# How the Prigogine–Defay ratio responds to a change of one parameter

**Question.** A model encapsulant for a chip package freezes from a liquid into a glass at temperature $T$ and molar volume $V$. Its molar heat capacity, volume expansion coefficient and isothermal compressibility jump by $\Delta C_p$, $\Delta\alpha$ and $\Delta\kappa$. Predict the sign and size of the change in the Prigogine–Defay ratio

$$\Pi=\frac{\Delta C_p\,\Delta\kappa}{TV\,\Delta\alpha^2}$$

when the internal structure is stiffened, as a whole or in part, and when its coupling to volume is altered. Then predict what freezing under a raised pressure leaves behind in the glass.

## The inequality

**Student:** The three jumps belong to three different properties. Why should anything tie them together?

**Lecturer:** They come from the same internal variables. Take one mole of a homogeneous, isotropic material under hydrostatic pressure $p$, with a smooth Gibbs energy $G(T,p,\xi_1,\dots,\xi_n)$ that depends on dimensionless order parameters $\xi_i$. The entropy is $S=-\partial G/\partial T$ and the volume is $V=\partial G/\partial p$. In the liquid the order parameters minimise $G$, so $\partial G/\partial\xi_i=0$, and we take the stiffness matrix $H_{ij}=\partial^2G/\partial\xi_i\partial\xi_j$ to be positive definite. In the glass they are fixed, and we assume that they all freeze at the same point.

The response coefficients are

$$C_p=T\left(\frac{\partial S}{\partial T}\right)_p,\qquad \alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad \kappa=-\frac1V\left(\frac{\partial V}{\partial p}\right)_T.$$

Each $\Delta$ means liquid minus glass, both taken at the freezing point, where they share $T$, $p$ and every $\xi_i$.

**Student:** But the glass cannot reach equilibrium. How can the stability of the liquid say anything about it?

**Lecturer:** The response at fixed $\xi_i$ is common to both and cancels in each jump. What remains is the motion of the order parameters in the liquid. Define vectors $\mathbf s$ and $\mathbf v$ with components $s_i=\partial S/\partial\xi_i$ and $v_i=\partial V/\partial\xi_i$ at fixed $T$ and $p$. Differentiating the condition $\partial G/\partial\xi_i=0$ gives

$$H\,d\boldsymbol\xi=\mathbf s\,dT-\mathbf v\,dp. \tag{1}$$

The extra entropy and volume that this motion brings are

$$\mathbf s\cdot d\boldsymbol\xi=A\,dT-B\,dp,\qquad \mathbf v\cdot d\boldsymbol\xi=B\,dT-D\,dp, \tag{2}$$

where $A=\mathbf s^{\mathsf T}H^{-1}\mathbf s$, $B=\mathbf s^{\mathsf T}H^{-1}\mathbf v$ and $D=\mathbf v^{\mathsf T}H^{-1}\mathbf v$. Comparison with the definitions yields

$$\Delta C_p=TA,\qquad \Delta\alpha=\frac BV,\qquad \Delta\kappa=\frac DV,\qquad \Pi=\frac{AD}{B^2}, \tag{3}$$

with $B\neq0$ required for the ratio. Then $\mathbf s$ is nonzero and $A>0$. Now form $\mathbf u=\mathbf v-(B/A)\,\mathbf s$. Since $H^{-1}$ is positive definite,

$$\mathbf u^{\mathsf T}H^{-1}\mathbf u=D-\frac{B^2}{A}\ge0,\qquad\text{so}\qquad \Pi\ge1. \tag{4}$$

**Student:** So $\Pi=1$ means that there is just one order parameter.

**Lecturer:** One order parameter is sufficient, but it is not necessary. Equality holds if and only if $\mathbf u=0$, that is, if $\mathbf v$ is proportional to $\mathbf s$. For $n=1$ this is automatic. For larger $n$ it makes equation (1) move $\boldsymbol\xi$ along the single direction $H^{-1}\mathbf s$, whatever $dT$ and $dp$ are, so that one combination of the order parameters suffices to describe the jumps.

## The reference model

**Lecturer:** Take two order parameters and a diagonal $H$ with entries $h_1$ and $h_2$. All the following values are assumed, and the results belong to this model. It freezes at $T$ = 400 K with $V$ = 100 cm³/mol, and its couplings and stiffnesses at that point are these:

| $i$ | $s_i$ in J/(mol K) | $v_i$ in cm³/mol | $h_i$ in kJ/mol |
|---|---|---|---|
| 1 | 20 | 3 | 5 |
| 2 | 10 | 12 | 5 |

Each of $A$, $B$ and $D$ is now a sum of two terms,

$$A_i=\frac{s_i^2}{h_i},\qquad B_i=\frac{s_iv_i}{h_i},\qquad D_i=\frac{v_i^2}{h_i}. \tag{5}$$

Equation (3) gives $\Delta C_p$ = 40 J/(mol K), $\Delta\alpha$ = 3.60 × 10⁻⁴ K⁻¹, $\Delta\kappa$ = 0.306 GPa⁻¹ and $\Pi$ = 2.36.

**Student:** How am I to predict anything with six parameters in play?

**Lecturer:** The ratio depends on two combinations of them,

$$\rho=\frac{v_2/s_2}{v_1/s_1},\qquad y=\frac{B_2}{B_1}.$$

The first compares the volume changes per unit entropy of the two order parameters. The second compares their contributions to $\Delta\alpha$. Because $A_2/A_1=y/\rho$ and $D_2/D_1=y\rho$,

$$\Pi=\frac{(1+y/\rho)(1+y\rho)}{(1+y)^2}=1+\frac{(\rho-1)^2}{\rho}\,\frac{y}{(1+y)^2}. \tag{6}$$

Here $\rho$ = 8 and $y$ = 2. For small changes we also need the shares of the second order parameter in $A$, $B$ and $D$:

$$f_A=\frac{y}{y+\rho},\qquad f_B=\frac{y}{1+y},\qquad f_D=\frac{y\rho}{1+y\rho}. \tag{7}$$

They are 0.200, 0.667 and 0.941. Each change below starts from this reference, and in the first three $T$ and $V$ are held fixed.

## Change 1: both stiffnesses are doubled

**Student:** A stiffer structure moves less, so the liquid resembles the glass more closely. I predict that $\Pi$ drops toward 1.

**Lecturer:** The jumps do drop. Every term in equation (5) is halved, so each jump is halved. But $\Pi$ has two factors of a jump in its numerator and two in its denominator, so I predict no change.

The calculation gives $\Delta C_p$ = 20 J/(mol K), $\Delta\alpha$ = 1.80 × 10⁻⁴ K⁻¹ and $\Delta\kappa$ = 0.153 GPa⁻¹, and $\Pi$ is again 2.36. The ratio measures how far $\mathbf v$ departs from proportionality to $\mathbf s$, and a common scale factor does not alter that.

## Change 2: the second stiffness alone is raised

**Student:** Then let me raise $h_2$ alone, by 10 %. An infinitely stiff order parameter cannot move, which leaves one order parameter and $\Pi=1$. This time the ratio has to fall.

**Lecturer:** Your limit is right, but the approach to it is not monotonic. Raising $h_2$ leaves $\rho$ unchanged and lowers $y$ in proportion to $1/h_2$. In equation (6),

$$\frac{d}{dy}\,\frac{y}{(1+y)^2}=\frac{1-y}{(1+y)^3},$$

so for positive $\rho\ne1$ the ratio peaks at $y=1$, where the two order parameters contribute equally to $\Delta\alpha$. We start from $y>1$. Stiffening the second one first carries us toward the peak, and $\Pi$ rises.

**Student:** All three jumps shrink and the ratio grows? By how much?

**Lecturer:** The logarithmic derivatives of $A$, $B$ and $D$ with respect to $h_2$ are $-f_A$, $-f_B$ and $-f_D$. Hence

$$\frac{\partial\ln\Pi}{\partial\ln h_2}=2f_B-f_A-f_D. \tag{8}$$

This equals 0.192: the denominator shrinks faster than the numerator. To first order your change raises $\Pi$ by 1.92 %. Recomputing the jumps gives $\Pi$ = 2.40, a rise of 1.74 %.

**Student:** Then when does my fall begin?

**Lecturer:** Doubling $h_2$ brings our model to $y=1$, where equation (6) has its maximum,

$$\Pi_{\max}=\frac{(1+\rho)^2}{4\rho}. \tag{9}$$

That is 2.53, and beyond it the ratio falls. Moreover, $y/(1+y)^2$ is unchanged when $y$ is replaced by $1/y$. Multiplying $h_2$ by 4 makes just that replacement here, so I predict a return to the reference value. The jumps give 2.36. With a factor of 8 they give 1.98, which is below the reference.

The ratio $\Pi$ is plotted against the factor multiplying $h_2$, on a logarithmic axis, with all other parameters at their reference values, so that $\rho$ = 8. The curve is symmetric about its peak of 2.53 at $y=1$ and lies above the reference value only for factors between 1 and 4. It approaches 1 at both ends, where a single order parameter dominates all three jumps.

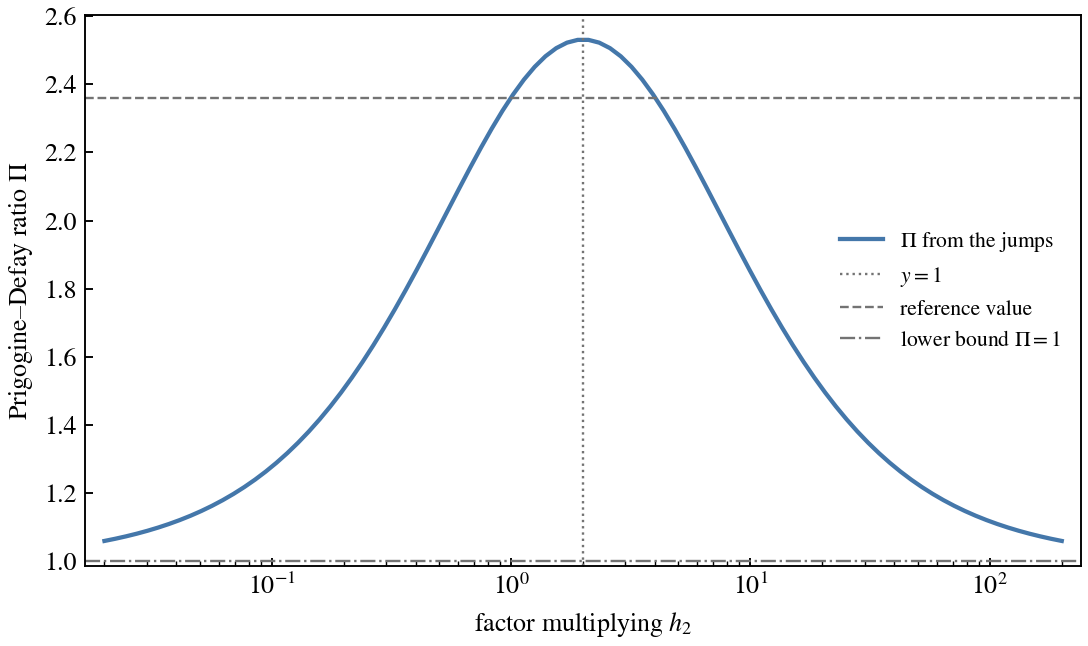

## Change 3: the volume coupling is altered

**Student:** Now raise $v_2$ by 10 %. That increases $\Delta\alpha$, which is squared in the denominator, and it leaves $\Delta C_p$ alone. Surely $\Pi$ falls.

**Lecturer:** You have left out $\Delta\kappa$. The term $B_2$ is linear in $v_2$, but $D_2$ is quadratic, so

$$\frac{\partial\ln\Pi}{\partial\ln v_2}=2(f_D-f_B). \tag{10}$$

By equation (7), $f_D>f_B$ when $\rho>1$ and $y>0$. The second order parameter already has the larger volume change per unit entropy, and you are widening the mismatch. The slope is 0.549, which predicts a rise of 5.49 %. The recomputed ratio is 2.49, a rise of 5.26 %.

**Student:** Then lowering $v_2$ lowers the ratio, and I can push it below 1.

**Lecturer:** You can reach 1. At $v_2=v_1s_2/s_1$, which is 1.50 cm³/mol, we have $\rho=1$, and the jumps give $\Pi$ = 1 with both order parameters still moving. Lower $v_2$ a little further and $(\rho-1)^2$ in equation (6) is positive again, so the ratio climbs.

**Student:** What if I reverse the sign of $v_2$, so that the second order parameter shrinks the material as it raises the entropy?

**Lecturer:** Then $A$ and $D$ are unchanged, while $B_1+B_2$ becomes $B_1-B_2=B(1-2f_B)$. Our $f_B$ lies between 1/2 and 1, so $\Delta\alpha$ changes sign and becomes smaller in magnitude. The ratio should grow by the factor $(1-2f_B)^{-2}$, which is 9. The calculation gives $\Delta\alpha$ = −1.20 × 10⁻⁴ K⁻¹ and $\Pi$ = 21.2.

**Student:** Doesn't a negative $\Delta\alpha$ violate stability?

**Lecturer:** No, because we have not touched $H$. Stability makes $\Delta C_p$ and $\Delta\kappa$ nonnegative and bounds the square of $\Delta\alpha$, leaving its sign free. On the way, at $v_2$ = −6 cm³/mol, the terms $B_1$ and $B_2$ cancel and $\Pi$ diverges. There is therefore no upper bound on the ratio, while the form $\Delta C_p\,\Delta\kappa\ge TV\Delta\alpha^2$ still holds at that point.

Equations (3) and (5) give this comparison of the changes:

| Change | $\Delta C_p$ in J/(mol K) | $\Delta\alpha$ in K⁻¹ | $\Delta\kappa$ in GPa⁻¹ | $\Pi$ |
|---|---|---|---|---|
| Reference | 40 | 3.60 × 10⁻⁴ | 0.306 | 2.36 |
| $h_1$ and $h_2$ doubled | 20 | 1.80 × 10⁻⁴ | 0.153 | 2.36 |
| $h_2$ up by 10 % | 39.3 | 3.38 × 10⁻⁴ | 0.280 | 2.40 |
| $h_2$ doubled | 36 | 2.40 × 10⁻⁴ | 0.162 | 2.53 |
| $h_2$ times 4 | 34 | 1.80 × 10⁻⁴ | 0.0900 | 2.36 |
| $h_2$ times 8 | 33 | 1.50 × 10⁻⁴ | 0.0540 | 1.98 |
| $v_2$ up by 10 % | 40 | 3.84 × 10⁻⁴ | 0.366 | 2.49 |
| $v_2$ set for $\rho=1$ | 40 | 1.50 × 10⁻⁴ | 0.0225 | 1 |
| $v_2$ reversed | 40 | −1.20 × 10⁻⁴ | 0.306 | 21.2 |

## Change 4: the glass is frozen under pressure

**Student:** What does $\Pi>1$ do to the dimensions of a moulded part?

**Lecturer:** Freeze a second sample at $T+\delta T$ and $p+\delta p$, then bring it to $T$ and $p$ with its order parameters fixed. We treat the freezing point as a condition that we set, and work to first order in $\delta T$ and $\delta p$. By equation (2), this glass differs from the reference glass by

$$\delta S=A\,\delta T-B\,\delta p,\qquad \delta V=B\,\delta T-D\,\delta p. \tag{11}$$

**Student:** Then I choose $\delta T$ to make the entropies equal. With the same temperature, pressure and entropy, the two glasses must have the same volume.

**Lecturer:** That is one condition on two order parameters. Equal entropy and equal volume require, respectively,

$$\delta T_S=\frac{TV\Delta\alpha}{\Delta C_p}\,\delta p,\qquad \delta T_V=\frac{\Delta\kappa}{\Delta\alpha}\,\delta p,\qquad \frac{\delta T_V}{\delta T_S}=\Pi. \tag{12}$$

For $\delta p>0$ in our model, your temperature shift is too small to make up for the compression. I predict a denser glass. Inserting $\delta T_S$ in equation (11) gives the size:

$$\frac{\delta V}{V}=-\Delta\kappa\left(1-\frac1\Pi\right)\delta p. \tag{13}$$

Freezing at an unchanged temperature would trap the volume strain $-\Delta\kappa\,\delta p$. Matching the entropy leaves the fraction $1-1/\Pi$ of it, here 0.576.

**Student:** Does following the two order parameters separately give the same answer?

**Lecturer:** Take $\delta p$ = 10 MPa. Then $\delta T_S$ = 3.60 K, whereas $\delta T_V$ = 8.50 K, and equation (13) predicts a volume deficit of 0.176 %. Equation (1), with your temperature shift, gives $\delta\xi_1$ = 0.00840 and $\delta\xi_2$ = −0.0168. Their entropy contributions cancel, but their volume contributions add up to −0.176 cm³/mol, which is the predicted deficit.

If this sample later relaxes, free of constraint and at $T$ and $p$, to the reference structure, each of its lengths grows by one third of the volume deficit, or 0.0588 %, with no net change of entropy to first order. With $v_2$ set for $\rho=1$ we have $\Pi=1$, the two temperature shifts in equation (12) coincide, and this growth vanishes to first order.